# How wide a window does the cancellation need?

A J-resolved spectrum is a two-dimensional NMR spectrum. In its phase-sensitive form, which keeps plus and minus signs, a single line has a positive peak with long negative wings along the 45° diagonal. Add up everything along that diagonal through the peak, and the total is exactly zero. A real sum has to stop somewhere, so I calculated what is left for one ideal line when we stop at a distance $W$ on either side of its centre. $R$ is the rate at which the line's signal decays in both time dimensions.

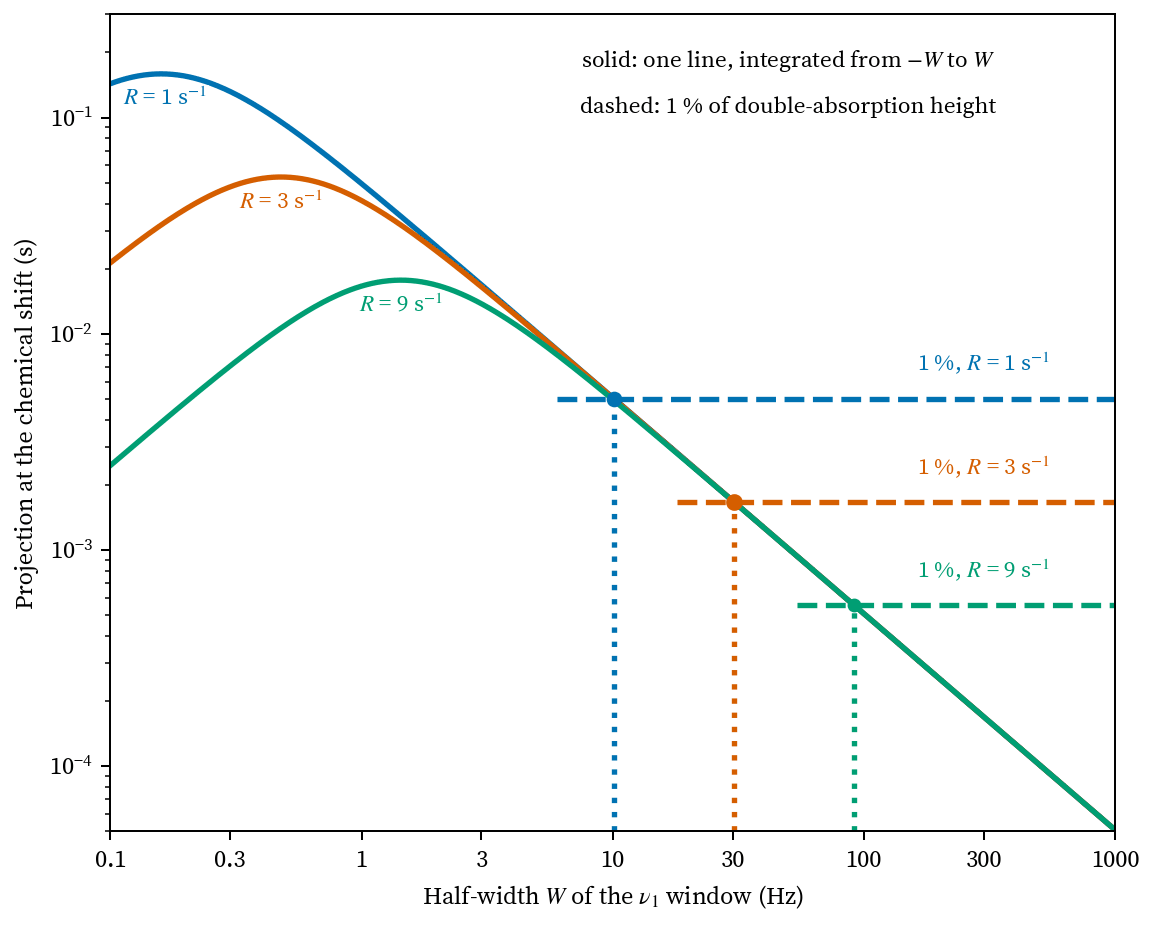

Start on the blue curve, at the left. It climbs while we are still collecting the positive peak. At the top the spectrum changes sign, and from there the wings eat the sum away.

Now go from the blue top to the orange top. You move right by a factor of three and down by a factor of three. From orange to green, the same step again. Tripling $R$ slides the whole curve without changing its shape.

Look at the long straight part on the right. There, ten times the window leaves a tenth of the remainder. That slope is exactly the direction of our slide, so each tail lands on the others. Far out, the remainder no longer tells you $R$.

The dashed lines do. Each marks 1 % of $1/(2R)$, the height this line would have if extra data had removed the negative wings. Triple $R$, and this allowance drops to a third. The dot must move down the common tail by a factor of three, so the window needed grows in proportion to $R$.

Your turn: a line has $R = 6\ \mathrm{s^{-1}}$, and you will tolerate only 0.1 %. How large must $W$ be?

Follow the orange dotted line down to the axis and read the number. Double it, because $R$ has doubled. Then multiply by ten, because the allowance is ten times stricter. You should arrive near 600 Hz.